\section*{Loop inductance of a signal line and its return}

\textbf{Conventions.} Two identical straight wires of length $l$ run parallel to the $x$ axis, with their ends aligned. Each has a square section of side $a$, and the centre spacing $d$ is parallel to one side of the squares. The signal wire carries $I$ along $+x$ and the return wire carries the same current along $-x$. The current density is uniform over each section, and the permeability is $\mu_0$ everywhere. $L_p$ is the partial self inductance of one wire. $M$ is the partial mutual inductance of the two, counted positive for parallel reference directions. $\langle\cdot\rangle$ denotes an average over pairs of points in the sections, and $\ln$ is the natural logarithm.

\subsection*{Problem 1: From partial inductances to the loop}

Express the inductance $L_{\rm loop}$ of the wire pair through $L_p$ and $M$, and state how the end pieces that close the loop are treated.

\textbf{Solution.} With both reference directions along $+x$, the currents are $I_1=I$ and $I_2=-I$. The magnetic energy of the pair is
\begin{equation}
W=\tfrac12 L_pI_1^2+\tfrac12 L_pI_2^2+M I_1I_2=(L_p-M)I^2 .
\end{equation}
Setting $W=\tfrac12L_{\rm loop}I^2$ gives
\begin{equation}
L_{\rm loop}=2(L_p-M).
\end{equation}
The end pieces are perpendicular to the wires. The Neumann integral contains the scalar product of the line elements, so end pieces and wires have no mutual term. The self terms of the end pieces do not depend on $l$, and their mutual term falls as $l$ grows. Their contribution per unit length therefore vanishes for $l\to\infty$ at fixed $d$, and it is left out of $L_{\rm loop}$.

\subsection*{Problem 2: Two parallel filaments}

Find the partial mutual inductance $M_f(s)$ of two aligned filaments of length $l$ at distance $s$, and expand it for $s\ll l$.

\textbf{Solution.} Neumann's formula gives
\begin{equation}
M_f(s)=\frac{\mu_0}{4\pi}\int_0^l\!\!\int_0^l\frac{dx\,dx'}{\sqrt{(x-x')^2+s^2}} .
\end{equation}
The integrand depends on $z=|x-x'|$ alone, and a given $z$ occurs with weight $2(l-z)$. Hence
\begin{align}
M_f(s)&=\frac{\mu_0}{2\pi}\int_0^l\frac{l-z}{\sqrt{z^2+s^2}}\,dz\\
&=\frac{\mu_0}{2\pi}\left[l\,\operatorname{arsinh}\frac ls-\sqrt{l^2+s^2}+s\right].
\end{align}
For $s\ll l$,
\begin{equation}
\operatorname{arsinh}\frac ls=\ln\frac{2l}{s}+\frac{s^2}{4l^2}+\dots,\qquad
\sqrt{l^2+s^2}=l+\frac{s^2}{2l}+\dots,
\end{equation}
so that
\begin{equation}
M_f(s)=\frac{\mu_0l}{2\pi}\left[\ln\frac{2l}{s}-1+\frac sl-\frac{s^2}{4l^2}+\dots\right].
\end{equation}

\subsection*{Problem 3: Wires of finite section}

Let $a\ll d\ll l$. Write $L_p$ and $M$ to leading order, using the self geometric mean distance $g$ defined by $\ln g=\langle\ln s\rangle$ over pairs of points in one section. Show that the finite section changes the logarithm in $M$ first at order $(a/d)^4$.

\textbf{Solution.} Divide each wire into filaments. Because the current density is uniform, every filament carries a share of the current equal to its share of the area. The energy is then a double sum over filaments, and each partial inductance is the average of $M_f(s)$ over the corresponding pairs of points. Keeping the logarithm and the constant from Problem 2,
\begin{equation}
L_p=\frac{\mu_0l}{2\pi}\left[\ln\frac{2l}{g}-1\right],\qquad
M=\frac{\mu_0l}{2\pi}\left[\ln(2l)-\langle\ln s\rangle_{12}-1\right],
\end{equation}
where the index 12 marks one point in each section.

For such a pair the separation is $(d+\xi,\eta)$. Here $\xi$ and $\eta$ are independent, and each is the difference of two coordinates distributed uniformly over a width $a$. With $w=\xi+i\eta$ and $|w|<d$,
\begin{equation}
\ln s=\operatorname{Re}\ln(d+w)=\ln d+\operatorname{Re}\left[\frac wd-\frac{w^2}{2d^2}+\frac{w^3}{3d^3}-\frac{w^4}{4d^4}+\dots\right].
\end{equation}
The distributions of $\xi$ and $\eta$ are even and identical, so $\langle w\rangle=\langle w^2\rangle=\langle w^3\rangle=0$. The density of $|\xi|$ is $2(a-|\xi|)/a^2$, which gives $\langle\xi^2\rangle=a^2/6$ and $\langle\xi^4\rangle=a^4/15$. Therefore
\begin{equation}
\langle w^4\rangle=2\langle\xi^4\rangle-6\langle\xi^2\rangle^2=\frac{2a^4}{15}-\frac{a^4}{6}=-\frac{a^4}{30},
\end{equation}
\begin{equation}
\langle\ln s\rangle_{12}=\ln d+\frac{a^4}{120\,d^4}+\dots
\end{equation}
To leading order in $a/d$,
\begin{equation}
M=\frac{\mu_0l}{2\pi}\left[\ln\frac{2l}{d}-1\right].
\end{equation}

\subsection*{Problem 4: Self geometric mean distance of a square}

Calculate $g$ for the square section of side $a$.

\textbf{Solution.} Let $u$ and $v$ be the absolute coordinate differences of two points in the square, in units of $a$. Their densities are $2(1-u)$ and $2(1-v)$ on $[0,1]$, so
\begin{equation}
\ln\frac ga=2\int_0^1\!\!\int_0^1(1-u)(1-v)\ln(u^2+v^2)\,du\,dv .
\end{equation}
The integrand is symmetric in $u$ and $v$. Take twice the triangle $v\le u$ and put $v=tu$, $dv=u\,dt$:
\begin{equation}
\ln\frac ga=4\int_0^1\!dt\int_0^1\!du\;u(1-u)(1-tu)\left[2\ln u+\ln(1+t^2)\right].
\end{equation}
The two integrals over $u$ are
\begin{align}
\int_0^1u(1-u)(1-tu)\,du&=\frac16-\frac t{12},\\
\int_0^1u(1-u)(1-tu)\ln u\,du&=-\frac5{36}+\frac{7t}{144}.
\end{align}
The part with $\ln u$ contributes
\begin{equation}
8\left(-\frac5{36}+\frac7{288}\right)=-\frac{11}{12}.
\end{equation}
For the other part, use
\begin{equation}
\int_0^1\ln(1+t^2)\,dt=\ln2-2+\frac\pi2,\qquad
\int_0^1t\ln(1+t^2)\,dt=\ln2-\frac12 .
\end{equation}
It contributes
\begin{equation}
\frac23\left(\ln2-2+\frac\pi2\right)-\frac13\left(\ln2-\frac12\right)=\frac{\ln2}3+\frac\pi3-\frac76 .
\end{equation}
The sum is
\begin{equation}
\ln\frac ga=\frac{\ln2}{3}+\frac{\pi}{3}-\frac{25}{12},\qquad g=0.4470\,a .
\end{equation}

\subsection*{Problem 5: The loop formula}

Combine the results for $a\ll d\ll l$. Compare how $L_p/l$ and $L_{\rm loop}/l$ change when the length is doubled.

\textbf{Solution.} Insert $L_p$ and $M$ from Problem 3 into $L_{\rm loop}=2(L_p-M)$:
\begin{equation}
L_{\rm loop}=\frac{\mu_0l}{\pi}\left[\ln\frac{2l}{g}-1-\ln\frac{2l}{d}+1\right].
\end{equation}
The terms in $\ln(2l)$ and the constants cancel, leaving
\begin{equation}
\boxed{L_{\rm loop}=\frac{\mu_0l}{\pi}\ln\frac dg}
\end{equation}
Doubling $l$ raises $L_p/l$ by $(\mu_0/2\pi)\ln2$. It raises $M/l$ by the same amount, so $L_{\rm loop}/l$ stays unchanged. An inductance per unit length that is independent of $l$ thus belongs to the pair, while the partial inductance per unit length of a single wire grows logarithmically with its length.

\subsection*{Problem 6: Aluminium lines with a distant return}

An aluminium signal line has a square section of side $a=0.5$~\textmu m and a length of $10$~mm. Its nearest return is an identical line at a centre spacing of $d=100$~\textmu m, which carries the whole return current. Take the permeability of the metal and its surroundings as $\mu_0$ and the current density as uniform.

(a) Find $g$, $L_p$, $M$ and $L_{\rm loop}$.

(b) Compare $L_{\rm loop}$ with the value obtained without the expansion in $s/l$.

(c) Find $L_{\rm loop}$ when the return is moved to a centre spacing of $d'=10$~\textmu m.

\textbf{Solution.} (a) Problem 4 gives $g=0.224$~\textmu m. The expressions of Problem 3 then yield
\begin{equation}
L_p=20.8\ \text{nH},\qquad M=8.60\ \text{nH},
\end{equation}
and the loop formula yields
\begin{equation}
L_{\rm loop}=\frac{\mu_0l}{\pi}\ln\frac dg=24.4\ \text{nH},\qquad
\frac{L_{\rm loop}}{l}=2.44\ \text{nH/mm}.
\end{equation}
The loop inductance exceeds the partial self inductance of the signal line, because $2(L_p-M)>L_p$ whenever $M<L_p/2$, and the values above satisfy this condition.

The plot below shows $L_{\rm loop}/l$, $L_p/l$ and $M/l$ from the same expressions as the length varies, with $a=0.5$~\textmu m and $d=100$~\textmu m held fixed. The two partial inductances per unit length rise in parallel, while that of the loop stays constant. Beyond $l\approx61$~mm, where $M=L_p/2$, the partial self inductance of the signal line exceeds the loop inductance.

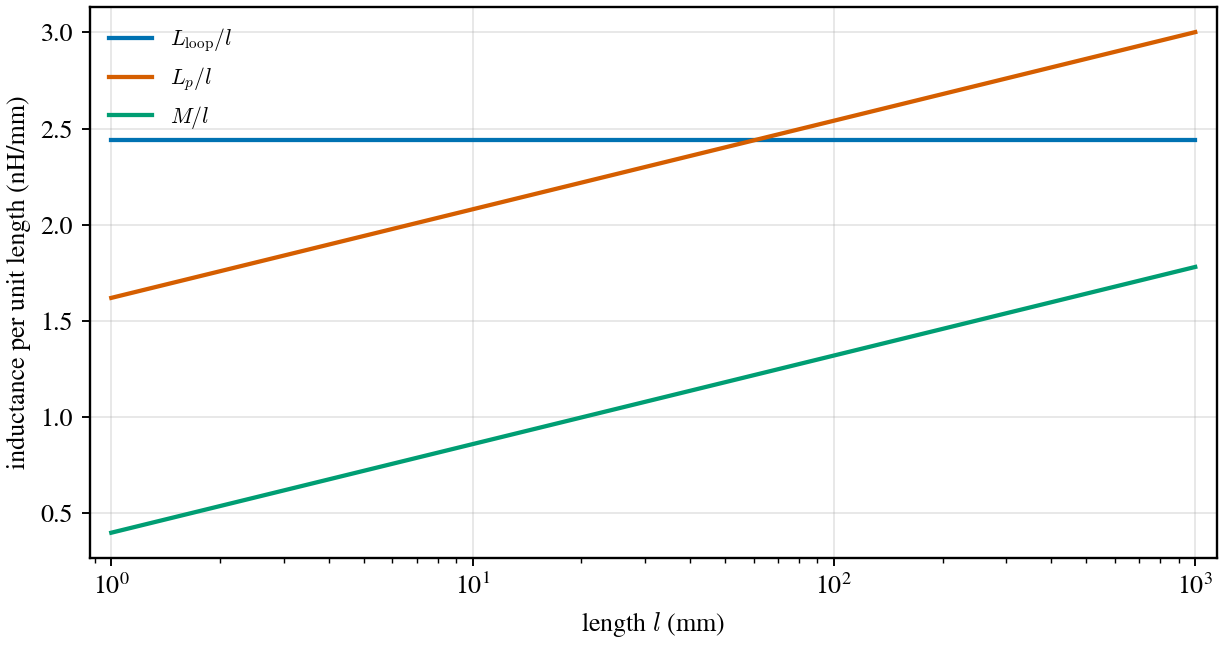

(b) Average the closed form of $M_f(s)$ from Problem 2 over the square to obtain $L_p$, and evaluate it at $s=d$ to obtain $M$. Then $2(L_p-M)=24.4$~nH, which lies $0.16$\,\% below the result of (a). The sign follows from the term $s/l$ in the expansion of $M_f$. It raises $M$ by more than $L_p$, since $d$ is larger than the mean distance within one section, and to first order it changes the loop inductance by
\begin{equation}
\Delta L_{\rm loop}=-\frac{\mu_0}{\pi}\left(d-\langle s\rangle\right),
\end{equation}
with $\langle s\rangle$ the mean distance between two points of one section.

(c) The section and the length are unchanged, so the difference depends on the ratio of the spacings:
\begin{equation}
L_{\rm loop}(d)-L_{\rm loop}(d')=\frac{\mu_0l}{\pi}\ln\frac d{d'}=9.21\ \text{nH}.
\end{equation}
The nearer return leaves $L_{\rm loop}(d')=15.2$~nH. The self geometric mean distance cancels in the difference, so the reduction is the same for any section much smaller than $d'$.